A static field gives the $n=2$ shell of hydrogen-like ions a linear Stark effect because $2s$ and $2p$ nearly coincide. In Li$^{2+}$ the coincidence is imperfect: spin-orbit coupling and relativity place $2p_{3/2}$ 3.67 meV above $2p_{1/2}$, and the Lamb shift lifts $2s_{1/2}$ by 0.26 meV. The figure follows the levels as the field overcomes both splittings, from a diagonalization restricted to $n=2$, with the field $F$ along $+z$.

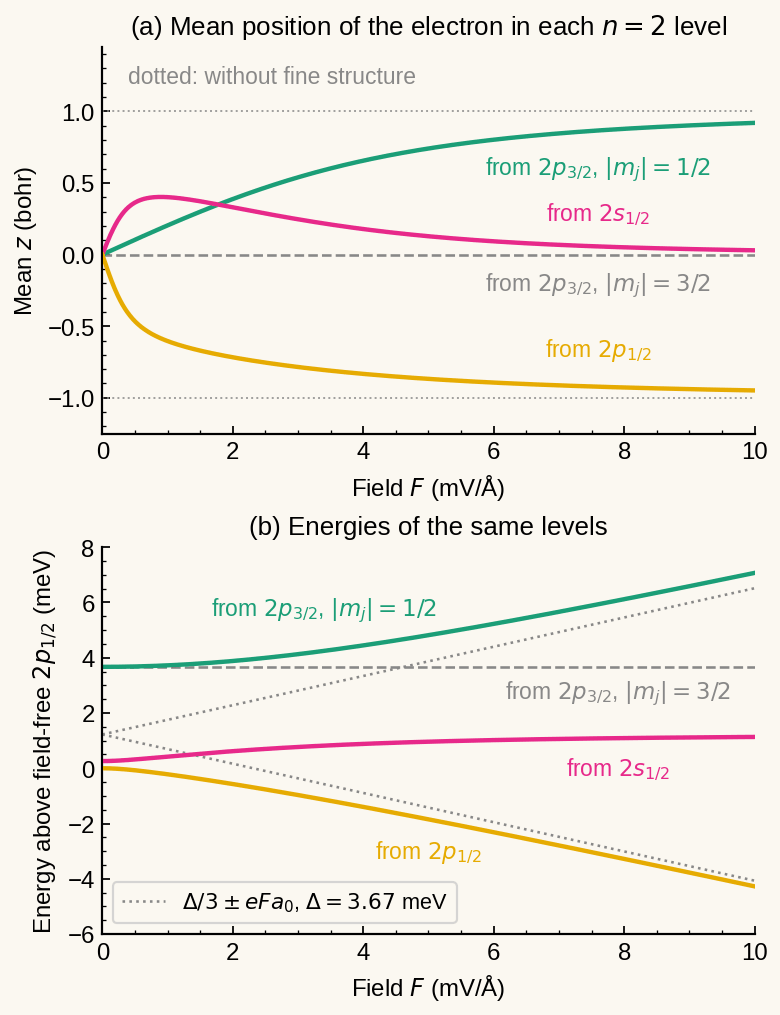

**What is drawn.** Two panels, one above the other, share a horizontal axis: field from 0 to 10 mV/Å. Colours identify levels by their zero-field parent: yellow for $2p_{1/2}$, magenta for $2s_{1/2}$, teal for $2p_{3/2}$ with $|m_j|=1/2$, and dashed grey for $2p_{3/2}$ with $|m_j|=3/2$.

Panel (a) shows the electron's mean $z$ in bohr. All curves start at zero.

- Yellow plunges to about −0.6 by 1 mV/Å, then bends sharply and creeps towards −1.
- Teal climbs almost linearly at first, then flattens, reaching about 0.9 at the right edge.
- Magenta rises steeply to a maximum of 0.40 near 0.9 mV/Å, crosses below teal near 1.8 mV/Å, and decays almost to zero.
- Dashed grey stays at zero.

Dotted horizontals at ±1 mark the fully displaced states found without fine structure.

Panel (b) shows energies in meV above field-free $2p_{1/2}$. Teal and dashed grey start together at 3.67; grey stays flat while teal curves upward to about 7. Magenta starts just above yellow and rises gently, levelling off near 1.1. Yellow leaves zero horizontally and soon falls almost straight, to about −4.3. The coloured curves never meet. Two dotted lines fan out from $\Delta/3\approx1.2$ meV with slopes $\pm ea_0$, where $\Delta$ is the 3.67 meV splitting, $e$ the elementary charge and $a_0$ the bohr radius. At the right edge teal lies above the upper line and yellow slightly below the lower one.

**What it means.** The panels are linked by the Hellmann–Feynman theorem, $dE/dF=e\langle z\rangle$: the height of a curve in (a) is the slope of its partner in (b). The teal–magenta crossing in (a) is therefore not a degeneracy. It marks equal slopes, and here the closest approach of the two levels: their gap shrinks from 3.41 meV at zero field to about 3.26 meV near 1.8 mV/Å, then widens. Initially $2s_{1/2}$, repelled by its close neighbour below, rises faster than the level above it.

The magenta hump records a change of partner. Since $z$ has zero trace within each $m_j=\pm1/2$ block, the three coloured displacements must sum to zero at every field. At weak field yellow and magenta nearly balance; at strong field yellow and teal do. Magenta is left as a mostly $p_{\pm1}$ state with almost no dipole, although it began as $2s$. Dashed grey has no $2s$ partner of the same $m_j$ and never acquires one.

Panel (a) also tests whether an intermediate linear regime exists. With $2p_{3/2}$ infinitely remote, $2s_{1/2}$ and $2p_{1/2}$ would saturate at $\pm1/\sqrt3\approx\pm0.58$ bohr, because $2p_{1/2}$ is only one-third $p_z$. Neither curve has such a plateau: yellow passes through −0.58 while still descending, and magenta turns back at 0.40. The Lamb shift is 7 % of $\Delta$, too large a fraction to leave a clear window between the two scales.

The dotted lines in (b) need one caution. They include the mean fine-structure shift but not the Lamb shift. Each outer state becomes half $2s$, so the true strong-field asymptotes within this model lie $0.26/2=0.13$ meV higher. This accounts for part of the unequal gaps at the right edge. There $eFa_0=5.29$ meV is only $1.4\Delta$: the displacements are already above 90 % of their limit, but level repulsion still visibly shifts the energies.